# Memory kernel and time-local cumulant equation in spin relaxation

## Results

A magnetization component $M(t)$ is selected by a projection from a larger linear system, under the premises listed below.

**1. Exact memory equation.**

$$\frac{dM}{dt}=-\int_0^t K(t-s)\,M(s)\,ds .$$

With $\hat K(z)=\int_0^\infty e^{-zt}K(t)\,dt$, its transform is $\hat M(z)=M(0)/[z+\hat K(z)]$.

**2. Second-order kernel for transverse random fields.** Let $\omega_x,\omega_y$ be uncorrelated, each with correlation function $D^2e^{-|t|/\tau}$, and let $\omega_0$ be the Larmor frequency. For the longitudinal component,

$$K(t)=2D^2e^{-t/\tau}\cos\omega_0t,\qquad \hat K(z)=\frac{2D^2(z+1/\tau)}{(z+1/\tau)^2+\omega_0^2},$$

$$\hat K(z=0)=\frac{2D^2\tau}{1+\omega_0^2\tau^2}=\frac1{T_1}.$$

**3. Time-local equation of the same order.**

$$\frac{dM}{dt}=-R(t)M(t),\qquad R(t)=\int_0^tK(s)\,ds,$$

$$M(t)=M(0)\exp\left[-\int_0^t(t-s)K(s)\,ds\right].$$

**4. Pure dephasing.** Let the frequency noise have correlation function $C(t)$, and put $K=C$. The memory equation is then exact for symmetric stationary telegraph noise, and the time-local equation is exact for stationary Gaussian noise of zero mean.

**5. Short-time difference.** For one and the same kernel, twice differentiable on $t\ge0$, and $M(0)=1$,

$$M_{\rm local}(t)-M_{\rm memory}(t)=\frac{K(0)^2t^4}{12}+o(t^4).$$

## Premises and conventions

Frequencies are angular. The full state $X$ obeys $dX/dt=AX$ with a time-independent linear operator $A$ whose exponentials exist. For random fields, $X$ is the spin vector resolved according to the state of a stationary Markov noise, and $A$ contains the generator of that noise. For a closed spin system, $X$ is the deviation of the density operator from the unit operator, and $AX=-i[H,X]/\hbar$.

A fixed vector $u$ and a linear functional $v$ with $v(u)=1$ define $M=v(X)$ and $PX=u\,v(X)$. Thus $P^2=P$; let $Q=1-P$. The initial state satisfies $QX(0)=0$, and $v(Au)=0$. The random fields are classical and the longitudinal component relaxes to zero. Perturbation orders count powers of $D$ at fixed $t$, $\tau$ and $\omega_0$.

## Proof of the memory equation

Applying $Q$ to the equation of motion gives

$$\frac{d}{dt}QX=QAQ\,X+QAP\,X .$$

Since $QX(0)=0$, variation of constants yields

$$QX(t)=\int_0^te^{QAQ(t-s)}QAu\,M(s)\,ds .$$

Applying $v$ to the equation of motion gives $dM/dt=v(Au)M+v(AQX)$. The first term vanishes by premise. Inserting $QX$ proves result 1 with

$$K(t)=-v\left(AQ\,e^{QAQt}\,QAu\right).$$

No expansion has been made. The Laplace transform turns the convolution into a product, so $z\hat M-M(0)=-\hat K\hat M$, which gives the stated transform.

## Proof of the second-order kernel

The spin vector obeys $d\mathbf m/dt=\boldsymbol\Omega\times\mathbf m$ with $\boldsymbol\Omega=(\omega_x,\omega_y,\omega_0)$. With $m_+=m_x+im_y$ and $\omega_+=\omega_x+i\omega_y$, its components are

$$\dot m_+=i\omega_0m_+-i\omega_+m_z,\qquad \dot m_z=\operatorname{Im}(\omega_+^*m_+).$$

Write $A=A_0+A_1$. Here $A_0$ contains the precession about $z$ and the noise generator, and $A_1$ contains the random fields. The vector $u$ is a unit moment along $z$ with the noise in its stationary distribution; $v$ takes the $z$ component and sums over the noise states.

Precession leaves $m_z$ unchanged, the stationary distribution is invariant, and total probability is conserved. Hence $A_0u=0$ and $v(A_0X)=0$, so $A_0P=PA_0=0$ and $QA_0Q=A_0$. Moreover $A_1$ exchanges longitudinal and transverse components, so $v(A_1u)=0$. The exact kernel therefore starts with

$$K(t)=-v\left(A_1e^{A_0t}A_1u\right)+O(D^4).$$

The third-order term is absent because an odd number of factors $A_1$ turns a longitudinal component into a transverse one.

Read from right to left, the factors create the transverse component $-i\omega_+(0)$, multiply it by $e^{i\omega_0t}$, and return it to the $z$ axis. Thus

$$K(t)=-\operatorname{Im}\left[-ie^{i\omega_0t}\langle\omega_+^*(t)\omega_+(0)\rangle\right]
=\operatorname{Re}\left[e^{i\omega_0t}\,2D^2e^{-t/\tau}\right],$$

because the two fields are uncorrelated and each contributes $D^2e^{-t/\tau}$. This is $2D^2e^{-t/\tau}\cos\omega_0t$. Its transform is the real part, for real $z>-1/\tau$, of $2D^2/(z+1/\tau-i\omega_0)$, which is the stated $\hat K(z)$. Analytic continuation extends it to complex $z$.

## Proof of the time-local equation

Integrating the memory equation from $s$ to $t$ gives

$$M(s)=M(t)+\int_s^tdt'\int_0^{t'}K(t'-s')M(s')\,ds'=M(t)+O(D^2).$$

Replacing $M(s)$ by $M(t)$ under the memory integral, which already carries a factor $D^2$, changes the equation by $O(D^4)$. The remaining integral is

$$\int_0^tK(t-s)\,ds=\int_0^tK(s)\,ds=R(t).$$

Exchanging the order of integration,

$$\int_0^tR(t')\,dt'=\int_0^t(t-s)K(s)\,ds,$$

and the solution in result 3 follows.

For the exponentially damped kernel above, $R(t)\to\hat K(0)$ as $t\to\infty$. The logarithmic slope of the time-local solution then tends to $-\hat K(0)$, which identifies $\hat K(0)$ as $1/T_1$. The argument $0$ belongs to the Laplace variable; at time zero the kernel has the value $K(t=0)=2D^2$.

## Pure dephasing: two exact cases

In the rotating frame let $\dot m_+=i\omega(t)m_+$ with $\langle\omega\rangle=0$. Then

$$M(t)=\left\langle\exp\left[i\int_0^t\omega(s)\,ds\right]\right\rangle,\qquad M(0)=1.$$

With $A_1=i\omega$, the expansion used above gives the second-order kernel $K(t)=\langle\omega(t)\omega(0)\rangle=C(t)$.

### Telegraph noise

Let $\omega=\pm D$ with equal initial probabilities, and let each value switch to the other at the rate $1/(2\tau)$. The difference of the two occupation probabilities decays as $e^{-t/\tau}$, so $C(t)=D^2e^{-t/\tau}$. The parts $M_\pm$ of the average that belong to the present values $\pm D$ obey

$$\dot M_\pm=\pm iDM_\pm-\frac{M_\pm-M_\mp}{2\tau}.$$

For $M=M_++M_-$ and $N=M_+-M_-$ this gives

$$\dot M=iDN,\qquad \dot N=iDM-\frac N\tau,\qquad N(0)=0 .$$

Solving for $N$ and inserting it,

$$\dot M=-D^2\int_0^te^{-(t-s)/\tau}M(s)\,ds .$$

This is the memory equation with $K=C$, derived without truncation. Differentiation gives $\ddot M+\dot M/\tau+D^2M=0$ with $M(0)=1$ and $\dot M(0)=0$. For $D\tau>1/2$ the solution is

$$M(t)=e^{-t/2\tau}\left[\cos\Omega t+\frac{\sin\Omega t}{2\Omega\tau}\right],\qquad \Omega^2=D^2-\frac1{4\tau^2}.$$

It passes through zero. The second-order time-local solution, an exponential of a finite real number, does not.

### Gaussian noise

For stationary Gaussian noise the phase $\phi=\int_0^t\omega(s)\,ds$ is Gaussian with zero mean and variance

$$\langle\phi^2\rangle=\int_0^t\!\int_0^tC(|s-s'|)\,ds\,ds'=2\int_0^t(t-s)C(s)\,ds .$$

The Gaussian average $\langle e^{i\phi}\rangle=e^{-\langle\phi^2\rangle/2}$ gives

$$M(t)=\exp\left[-\int_0^t(t-s)C(s)\,ds\right].$$

Differentiation reproduces the time-local equation with $R(t)=\int_0^tC(s)\,ds$, again without truncation. This proves result 4.

## Short-time comparison

Differentiate the memory equation repeatedly at $t=0$, with $M(0)=1$:

$$\dot M=0,\quad \ddot M=-K(0),\quad \dddot M=-\dot K(0),\quad M^{(4)}=K(0)^2-\ddot K(0).$$

The exponent of the time-local solution is

$$-\frac{K(0)t^2}{2}-\frac{\dot K(0)t^3}{6}-\frac{\ddot K(0)t^4}{24}+o(t^4).$$

Expanding the exponential adds $K(0)^2t^4/8$. The memory solution has the fourth-order term $[K(0)^2-\ddot K(0)]t^4/24$, and the lower orders of the two solutions agree. The fourth-order terms differ by $K(0)^2t^4(1/8-1/24)=K(0)^2t^4/12$, which proves result 5. Telegraph and Gaussian noise with the same nonzero $C$ consequently give different decays.

## Gaussian memory function for a free induction decay

Consider equivalent spins $1/2$ on a rigid lattice, with secular dipolar Hamiltonian

$$\frac H\hbar=\sum_{j<k}b_{jk}\left(3I_{jz}I_{kz}-\mathbf I_j\cdot\mathbf I_k\right),\qquad b_{jk}=\frac{\mu_0\gamma^2\hbar}{8\pi r_{jk}^3}\left(1-3\cos^2\theta_{jk}\right).$$

Here $\theta_{jk}$ is the angle between $\mathbf r_{jk}$ and the static field. In the high-temperature approximation, a $\pi/2$ pulse leaves a deviation density operator proportional to $I_x=\sum_jI_{jx}$. Choose $u=I_x$ and $v(X)=\operatorname{Tr}(I_xX)/\operatorname{Tr}I_x^2$. Cyclic invariance of the trace gives $v(Au)=0$, so the normalized on-resonance decay $G(t)$ obeys the exact memory equation.

By the same invariance $G$ is even in time:

$$G(t)=1-\frac{M_2t^2}{2}+\frac{M_4t^4}{24}-\cdots .$$

Comparison with the derivatives above gives $K(0)=M_2$, $\dot K(0)=0$ and $\ddot K(0)=M_2^2-M_4$. The model now replaces the exact kernel by a Gaussian with these values:

$$K(t)=M_2\exp\left(-\frac{\kappa M_2t^2}{2}\right),\qquad \kappa=\frac{M_4}{M_2^2}-1>0.$$

### Second moment

The second derivative of $G$ at zero gives

$$M_2=-\frac{\operatorname{Tr}[H,I_x]^2}{\hbar^2\operatorname{Tr}I_x^2}.$$

The scalar products $\mathbf I_j\cdot\mathbf I_k$ commute with $I_x$. Each pair therefore contributes $3ib_{jk}(I_{jy}I_{kz}+I_{jz}I_{ky})$ to $[H,I_x]/\hbar$. Traces between different pairs vanish. For $N$ spins,

$$M_2=\frac{9\cdot2^N\sum_{j<k}b_{jk}^2/8}{N2^N/4}=\frac{9}{2N}\sum_{j<k}b_{jk}^2=\frac94\sum_{k\ne j}b_{jk}^2 ,$$

where the last step uses the equivalence of the sites.

### Solution of the memory equation

Let $x=\sqrt{M_2}\,t$ and $k(x)=e^{-\kappa x^2/2}$. On the imaginary axis $\hat k(i\nu)=\Gamma(\nu)-i\Delta(\nu)$, with

$$\Gamma=\sqrt{\frac{\pi}{2\kappa}}\,e^{-\nu^2/2\kappa},\qquad
\Delta=\int_0^\infty e^{-\kappa x^2/2}\sin\nu x\,dx=\frac\nu\kappa\,{}_1F_1\!\left(1;\tfrac32;-\frac{\nu^2}{2\kappa}\right).$$

The last form follows by expanding the sine and integrating term by term.

The Fourier density of $k$ is positive, so $\operatorname{Re}\hat k(z)>0$ for $\operatorname{Re}z\ge0$, and $z+\hat k(z)$ has no zero there. The inversion contour can therefore be placed on the imaginary axis. Adding the inversion integral at $-x$, which is zero for $x>0$, gives

$$G=\frac2\pi\int_0^\infty\frac{\Gamma(\nu)\cos\nu x}{\Gamma(\nu)^2+[\nu-\Delta(\nu)]^2}\,d\nu .$$

The time-local equation with the same kernel gives

$$G_{\rm local}=\exp\left[-x\sqrt{\frac{\pi}{2\kappa}}\operatorname{erf}\!\left(x\sqrt{\frac\kappa2}\right)+\frac{1-e^{-\kappa x^2/2}}{\kappa}\right].$$

## Numerical illustration: $^{19}$F in CaF$_2$

The compiled lattice constant of CaF$_2$ is $a=$ 5.466 Å (Råsander, 2015). The fluorine sites of the fluorite structure form a simple cubic lattice of spacing $d=a/2$. The model assigns moments to these sites alone, places the static field along a cube axis, and assumes $\gamma=$ 2.5 × 10⁸ s$^{-1}$ T$^{-1}$ and $M_4/M_2^2=$ 2.1.

Couplings are kept for site vectors $d\,\mathbf n$ with integer components and $0<n^2\le6$. The required sum is

$$S=\sum_{0<n^2\le6}\frac{(n^2-3n_z^2)^2}{n^{10}}
=12+\frac34+0+\frac3{16}+\frac{8(25+4+49)}{5^5}+\frac1{18},$$

with the terms in the order $n^2=1,\ldots,6$. Its value is 13.193. Hence

$$M_2=\frac94\left(\frac{\mu_0\gamma^2\hbar}{8\pi d^3}\right)^2S .$$

This gives $M_2=$ 7.74 × 10⁹ s$^{-2}$ and $M_2^{-1/2}=$ 11.4 µs. The frequency integral is evaluated over $0\le\nu\le8$.

| $t$ (µs) | $G$, memory equation | $G_{\rm local}$, time-local equation |
|---:|---:|---:|
| 10 | 0.661 | 0.697 |
| 20 | 0.070 | 0.295 |
| 30 | -0.204 | 0.106 |

The memory solution changes sign between 20 and 30 µs; the time-local solution stays positive. At the first zero of $G$, the logarithm of $G$ diverges. The coefficient $-\dot G/G$ that would reproduce this decay in a time-local equation is therefore not integrable up to that time.

The normalized free induction decay is plotted against $t$ for the memory equation and the time-local equation with the same Gaussian kernel, at fixed $M_4/M_2^2=$ 2.1 and $M_2^{-1/2}=$ 11.4 µs. The two curves start together and then separate: the memory solution swings below zero, while the time-local solution falls steadily and stays positive.

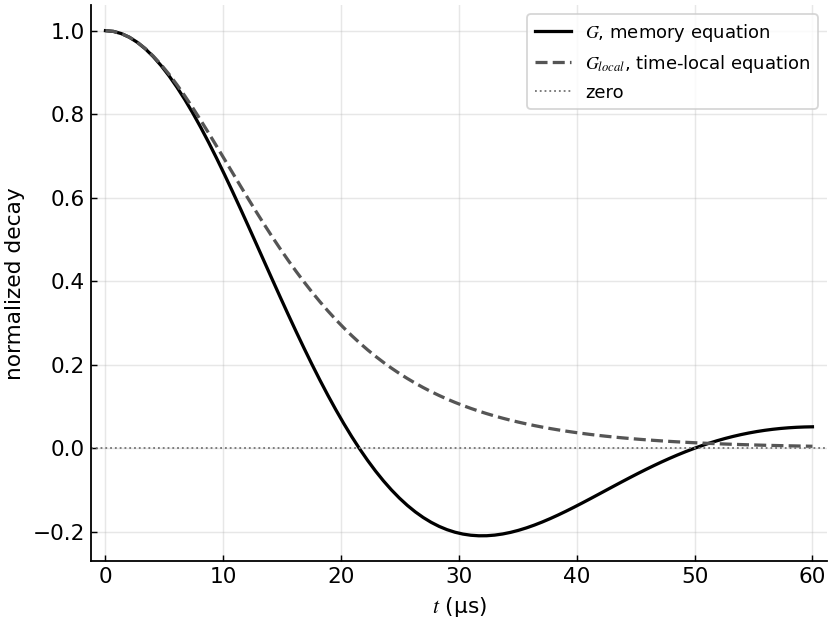

The fourth moments show the same distinction. The memory equation gives the assumed $M_4/M_2^2$, whereas the time-local equation with the same Gaussian gives this ratio plus 2, or 4.10. These decays and moments are results of the stated model.